Problem 1. Two circular strengths

Lecturer: Light travels along +z through a dilute sample in a static field B along +z. Its electric field varies as exp(−iEt/ħ), where E is the photon energy. Left circular light has the polarization vector (e_x + ie_y)/√2 and right circular light has (e_x − ie_y)/√2. The magnetic circular dichroism (MCD) is the absorbance difference ΔA = A_L − A_R. Take electric dipole transitions from the g states a of a ground level to the states j of an excited level. Find the left-minus-right strength of one transition, and show that its sum over both levels vanishes at B = 0.

Solution

Lecturer: Write μ_ja = ⟨j|μ|a⟩ for the vector of dipole matrix elements. Left light acts through μ₊ = (μ_x + iμ_y)/√2 and right light through μ₋ = (μ_x − iμ_y)/√2. With X = ⟨j|μ_x|a⟩ and Y = ⟨j|μ_y|a⟩, the difference of the strengths is

δ_aj = ½|X + iY|² − ½|X − iY|² = −2 Im(X*Y) = i(μ_aj × μ_ja)_z.   (1)

Their mean, summed over upper states and averaged over lower ones, defines the dipole strength

D₀ = [1/(2g)] Σ_aj (|⟨j|μ₊|a⟩|² + |⟨j|μ₋|a⟩|²).   (2)

Student: Nothing in (1) forces δ_aj to vanish. Complex states can give X*Y an imaginary part.

Lecturer: For one pair they can. Assume that the field-free Hamiltonian is invariant under time reversal. That operation maps each level onto itself and exchanges μ₊ with μ₋. A strength summed over both levels is independent of the orthonormal bases chosen in them, so the left sum equals the right sum:

Σ_aj δ_aj = 0 at B = 0.   (3)

Problem 2. What the field changes

Lecturer: The magnetic moment is m = −μ_B Λ, where μ_B is the Bohr magneton and Λ = (L + 2S)/ħ, with the electron g factor set to 2. The perturbation is −m_z B = βΛ_z, with β = μ_B B. Write Λ_jc for ⟨j|Λ_z|c⟩. Assume thermal equilibrium at temperature T within the ground level, with all other levels empty. Find the transition energies, the populations and δ_aj to first order in β.

Solution

Lecturer: In each level choose the basis that makes Λ_z diagonal. State a moves by βΛ_aa, and the transition energy moves by β(Λ_jj − Λ_aa).

Time reversal changes the sign of Λ, so its trace over a level is zero. The partition sum therefore has no first-order term, and with Boltzmann's constant k the populations are

p_a = (1/g)(1 − βΛ_aa/kT).   (4)

The field also mixes in states c of other levels. The state |j⟩ gains β Σ_c |c⟩Λ_cj/(E_j − E_c), and |a⟩ gains the corresponding sum. Thus μ_ja becomes μ_ja + βt_ja, with

t_ja = Σ_c Λ_jc μ_ca/(E_j − E_c) + Σ_c μ_jc Λ_ca/(E_a − E_c).   (5)

The first sum omits the level of j and the second omits the level of a. Inserting this in (1) gives two first-order terms that are complex conjugates. So δ_aj gains βδ′_aj, where

δ′_aj = −2 Im(μ_aj × t_ja)_z.   (6)

Student: For a degenerate level that is incomplete. Second-order couplings, divided by first-order splittings, rotate the states of the level among themselves by angles of order β.

Lecturer: They do, but the rotation is unitary, so it leaves the basis-independent sum Σ δ_aj unchanged. In a term that already carries a factor β from a shift or a population, it contributes at order β². Equation (5) therefore suffices for the band as a whole.

Problem 3. The rigid shift

Lecturer: Take all electronic matrix elements and energy denominators at one fixed nuclear geometry. Give every component a → j the same band shape f(E), with unit area, centroid W and width Γ. Assume that the field translates each component without deforming it. This is the rigid-shift approximation:

A_L/E = γ Σ_aj p_a |⟨j|μ₊|a⟩|² f(E − β(Λ_jj − Λ_aa)).   (7)

Here the matrix elements are those in the field, A_R has μ₋ in place of μ₊, and γ is a positive, field-independent constant proportional to concentration and path length. Derive ΔA to first order, and show how to separate its parts.

Solution

Lecturer: Subtract the right absorbance from the left and expand the three factors:

ΔA/E = (γ/g) Σ_aj (1 − βΛ_aa/kT)(δ_aj + βδ′_aj)[f + β(Λ_jj − Λ_aa)(−df/dE)].

The term without β vanishes by (3). Each factor supplies one linear term, so

ΔA/E = γ μ_B B [A₁(−df/dE) + (B₀ + C₀/kT) f(E)],   (8)

with

A₁ = (1/g) Σ_aj (Λ_jj − Λ_aa) δ_aj,
B₀ = (1/g) Σ_aj δ′_aj,
C₀ = −(1/g) Σ_aj Λ_aa δ_aj.   (9)

The A term comes from Zeeman shifts, the B term from field-induced mixing and the C term from ground-level populations. At zero field the absorbance A obeys A/E = γD₀f(E). The expansions require the Zeeman matrix elements to be small against Γ, against kT and against the gaps in (5).

Student: You have three constants and one spectrum, and two of them multiply the same function. I don't see how to tell them apart.

Lecturer: Take moments. Since f vanishes on both sides of the band, −df/dE has zero area, and integration by parts gives it a first moment of 1 about W. The first moment of f about W is zero. Hence

∫ (ΔA/E) dE = γβ(B₀ + C₀/kT),
∫ (E − W)(ΔA/E) dE = γβA₁.

The first moment gives A₁. The area, as a function of 1/kT, is a straight line with intercept γβB₀ and slope γβC₀. Dividing by ∫ (A/E) dE = γD₀ removes γ.

Problem 4. Two atomic cases and three scales

Lecturer: Evaluate (9) for the transitions ¹S → ¹P and ¹P → ¹S of an atom without spin–orbit coupling. Then compare the peak heights of the three terms for a Gaussian band.

Solution

Student: For singlets the eigenvalue of Λ_z is the magnetic quantum number M, which μ₊ raises by one and μ₋ lowers by one. In ¹S → ¹P, left light reaches M = +1 with some strength w, and by (3) right light reaches M = −1 with the same strength. So D₀ = w, C₀ = 0 and A₁ = (+1)(w) + (−1)(−w) = 2w. But each line moves by β. Shouldn't A₁/D₀ be 1?

Lecturer: D₀ is a mean and ΔA is a difference. Here ΔA/E = γw[f(E − β) − f(E + β)], and the two bands lie 2β apart, so

A₁/D₀ = 2 for ¹S → ¹P.

In ¹P → ¹S, left light is absorbed from M = −1, the state that the field lowers and whose population it raises. With g = 3 we get D₀ = w/3 and A₁ = C₀ = 2w/3. In both cases B₀ = 0, because Λ_z commutes with the atomic Hamiltonian and has no elements between different levels.

Now take f = exp[−(E − W)²/Γ²]/(Γ√π). Its steepest slope lies at |E − W| = Γ/√2 and has the magnitude √2 exp(−1/2) f(W)/Γ. The peak heights of the A, B and C terms are therefore in the ratio

√2 exp(−1/2)|A₁|/Γ : |B₀| : |C₀|/kT.

Suppose that the elements of Λ are of order one, the dipole elements are comparable, one gap ΔE dominates (5), and the sums do not cancel. Then A₁ and C₀ are of order D₀, while B₀ is of order D₀/ΔE. The three terms scale as

1/Γ : 1/ΔE : 1/kT.

For an assumed width Γ = 0.5 eV and an assumed gap ΔE = 4 eV, at T = 300 K, these scales are 2, 0.250 and 38.7 eV⁻¹.

Student: Then the B term has the smallest scale in this example. Why not drop it?

Lecturer: Let both levels be nondegenerate. Each trace of Λ_z then has a single term, so Λ_aa = Λ_jj = 0 and A₁ = C₀ = 0. The B term is then the whole first-order signal.

Problem 5. The same terms as residues

Lecturer: Let the initial state a be nondegenerate, and put W_j = E_j − E_a. For Cartesian directions u and v the polarizability is

α_uv(E) = Σ_j [⟨a|μ_u|j⟩⟨j|μ_v|a⟩/(W_j − E) + ⟨a|μ_v|j⟩⟨j|μ_u|a⟩/(W_j + E)],   (10)

where j now runs over all other states. Define the linear response function as ⟨⟨μ_u;μ_v⟩⟩ = −α_uv. Define the quadratic response function ⟨⟨μ_u;μ_v,m_z⟩⟩ as its derivative with respect to η, at η = 0, when a static term ηm_z is added to the Hamiltonian. Extract A₁ and B₀ from it.

Solution

Lecturer: The Zeeman perturbation has η = −B, so ⟨⟨μ_u;μ_v,m_z⟩⟩ = ∂α_uv/∂B at B = 0. By (1), the antisymmetric part of (10) is

G(E) = i(α_xy − α_yx) = Σ_j δ_aj [1/(W_j − E) − 1/(W_j + E)].   (11)

This holds in the field too, with the perturbed states and energies. Its derivative at zero field is

Q(E) = ∂G/∂β = (i/μ_B)[⟨⟨μ_x;μ_y,m_z⟩⟩ − ⟨⟨μ_y;μ_x,m_z⟩⟩].   (12)

Student: Every pole in (11) is simple, and a simple pole has one residue. How can it deliver two constants?

Lecturer: The field changes both the residue and the position. Differentiating the numerator gives δ′_aj/(W_j − E). Differentiating the denominator gives −δ_aj(Λ_jj − Λ_aa)/(W_j − E)². Sum over the states of one excited level, whose zero-field excitation energy we identify with W, and use (9) with g = 1:

Q(E) = −A₁/(E − W)² − B₀/(E − W) + terms regular at W.

Therefore

A₁ = −lim (E − W)²Q(E) as E → W,
B₀ = −Res Q(E) at E = W.   (13)

The double pole carries the A term and the simple pole carries the B term. There is no C term, since Λ_aa = 0.

Problem 6. A model of the π → π* band of ethylene

Lecturer: Model ethylene by independent electrons, of charge −e and mass mₑ, in an anisotropic harmonic well that stands for an assumed planar frame of D₂h symmetry. Axis 1 lies along the C=C bond, axis 2 lies in the plane, and axis 3 is normal to it, forming a right-handed set. The three oscillator quanta ε₁, ε₂ and ε₃ are distinct, and the orbitals are |n₁n₂n₃⟩.

The orbital |001⟩ has the molecular plane as its node and serves as π. The orbital |101⟩ has a second node across the bond and serves as π*. Assume that both are nondegenerate and that the ground state is a closed shell with π full and π* empty. Find D₀ and B₀ for this one promotion, which absorbs at ε₁, in a randomly oriented sample.

Solution

Student: Both orbitals are nondegenerate, so A₁ = C₀ = 0. But some of the intermediate orbitals in (5) may be occupied. Doesn't the Pauli principle remove them?

Lecturer: For independent electrons the states in the field are built from determinants of perturbed orbitals. The transition moment between determinants that differ in one orbital is the one-electron matrix element, and a perturbed orbital expands in all unperturbed orbitals, filled or empty. So apply (5) directly to orbitals. The singlet combination of the two spin promotions multiplies the moment by √2, and thus doubles both D₀ and B₀. Spin contributes nothing to Λ for singlets.

First put the field along axis 3. With ladder operators b and b† for each mode, the coordinates and momenta are x₁ = l₁(b₁ + b₁†) and p₁ = iħ(b₁† − b₁)/(2l₁), where l₁ = ħ/√(2mₑε₁), and likewise for the other axes. Multiplying out Λ₃ = (x₁p₂ − x₂p₁)/ħ gives

Λ₃ = is(b₁b₂† − b₁†b₂) + id(b₁†b₂† − b₁b₂),   (14)

with s = (ε₁ + ε₂)/(2√(ε₁ε₂)) and d = (ε₂ − ε₁)/(2√(ε₁ε₂)).

To cover another orientation at the same time, let mode 2 hold n quanta. Listing n₁ and n₂, we have a = |0,n⟩ and j = |1,n⟩. The vector μ_aj points along axis 1 and has the component −el₁, so (6) needs component 2 of t_ja. Four orbitals contribute to it, in units of iel₂:

first sum, c = |0,n+1⟩:   (n + 1)s/(ε₁ − ε₂)
first sum, c = |0,n−1⟩:   −nd/(ε₁ + ε₂)
second sum, c = |1,n+1⟩:   (n + 1)d/(ε₁ + ε₂)
second sum, c = |1,n−1⟩:   −ns/(ε₁ − ε₂)

In the first row, for example, Λ_jc = −is√(n + 1), the dipole element is −el₂√(n + 1), and the denominator is ε₁ − ε₂. On adding the rows, n cancels. Using l₂ = l₁√(ε₁/ε₂), the one-electron result for a field along axis 3 is

δ′(3) = 2e²l₁l₂[s/(ε₁ − ε₂) + d/(ε₁ + ε₂)] = 4e²l₁²ε₁/(ε₁² − ε₂²).   (15)

Student: That is one orientation. A random sample has infinitely many.

Lecturer: Expression (6) is bilinear in the unit vector along the field: one factor enters through Λ_z and the other through the component of the cross product. The spherical average of a product of two components of that vector is 1/3 for equal components and zero otherwise. So we need one third of the sum over the three molecular axes.

For a field along axis 2, mode 3 takes the place of mode 2, with n = 1. Since n cancelled, δ′(2) is (15) with ε₃ in place of ε₂. For a field along axis 1, δ′(1) = 0, because a cross product with μ_aj has no component along μ_aj. The same average turns (2) into |μ_ja|²/3. Including the singlet factor of 2,

D₀ = 2e²l₁²/3,
B₀/D₀ = 4ε₁[1/(ε₁² − ε₂²) + 1/(ε₁² − ε₃²)].   (16)

Problem 7. A check without the sum over states

Lecturer: Recover (15) from the residue formula (13), and find what happens as ε₂ approaches ε₁.

Solution

Lecturer: The Hamiltonian is quadratic, so by Ehrenfest's theorem the mean coordinates obey Newton's equations with the Lorentz force. For a static field along axis 3 and a light field with components F₁ and F₂, their amplitudes satisfy

(ε₁² − E²)x₁ − 2iβE x₂ = −(eħ²/mₑ)F₁,
2iβE x₁ + (ε₂² − E²)x₂ = −(eħ²/mₑ)F₂,

where ħeB/mₑ = 2β. Put κ = e²ħ²/mₑ = 2ε₁e²l₁². Solving for the induced dipole, with components −ex₁ and −ex₂, gives

α₁₂ = −α₂₁ = 2iκβE/[(ε₁² − E²)(ε₂² − E²) − 4β²E²].

Equations (11) and (12) then yield

Q(E) = −4κE/[(ε₁² − E²)(ε₂² − E²)].   (17)

An electron in π has n₁ = 0, so the pole at ε₁ belongs to π → π*. Minus its residue is 2κ/(ε₁² − ε₂²), which equals (15). The equations of motion contain B and no vector potential, so this result is independent of the gauge origin.

Student: It also diverges as ε₂ approaches ε₁. An absorbance can't do that.

Lecturer: The pole at ε₂ has the opposite residue, and the two bands must be added. Give them the same profile φ, each centered on its own energy. Then

2κ[φ(E − ε₁) − φ(E − ε₂)]/(ε₁² − ε₂²) → (κ/ε₁)(−dφ/dE).

The two opposite B terms merge into an A term with A₁ = κ/ε₁ = 2e²l₁². Setting ε₂ = ε₁ in (17) gives the same A₁ from the double pole. For one electron in this orientation the degenerate pair has D₀ = e²l₁², so A₁/D₀ = 2, as for ¹S → ¹P.

What does the spectrum look like on the way to this limit? The plot shows the summed MCD of the two bands for one electron and a field along axis 3, with Gaussian profiles of width Γ = 0.5 eV, an assumed ε₁ = 8 eV and several values of ε₂. Well separated bands give a negative B term at ε₁ and an equal positive one at ε₂; as they approach, the lobes grow but stay finite, and tend to the derivative shape of the A term.

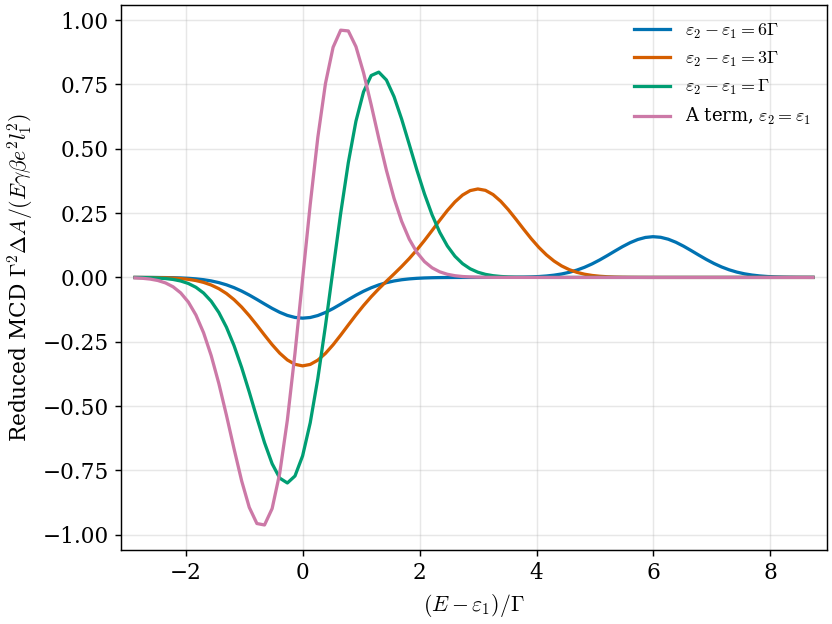

Problem 8. The size and sign of the model's B term

Lecturer: Take the assumed quanta ε₁ = 8 eV, ε₂ = 12 eV and ε₃ = 14 eV. Find D₀, B₀ and ΔA/A for the π → π* band of the ethylene model at B = 1 T.

Solution

Student: The oscillator length is l₁ = 0.690 Å, so D₀ = 7.32 debye². In (16), the coupling to the in-plane mode contributes −0.400 eV⁻¹ to B₀/D₀, and the coupling to the out-of-plane mode contributes −0.242 eV⁻¹. Together they give

B₀/D₀ = −0.642 eV⁻¹,   B₀ = −4.71 debye²/eV.

But I distrust the minus sign. Couldn't a different phase for π* reverse it?

Lecturer: No. A phase factor on j enters μ_aj and its complex conjugate enters t_ja, so it cancels in (6). The same holds for a, and the phase of each c cancels within (5). The sign here follows from placing ε₁ below both other quanta. With an assumed ε₃ = 7 eV instead, (16) gives B₀/D₀ = +1.73 eV⁻¹. Sign and size are thus results of the model and its assumed quanta.

Return to the first set. The Zeeman energy is β = 5.79 × 10⁻⁵ eV, which is 1.45 × 10⁻⁵ times the gap ε₂ − ε₁, so the weak-mixing premise is met. Divide (8) by A/E = γD₀f(E). With A₁ = C₀ = 0, both γ and the band shape cancel:

ΔA/A = μ_B B B₀/D₀ = −3.72 × 10⁻⁵.

The model's π → π* band absorbs right circular light more strongly than left. Its MCD has the shape of its absorption band, and the ratio ΔA/A is proportional to B and independent of temperature.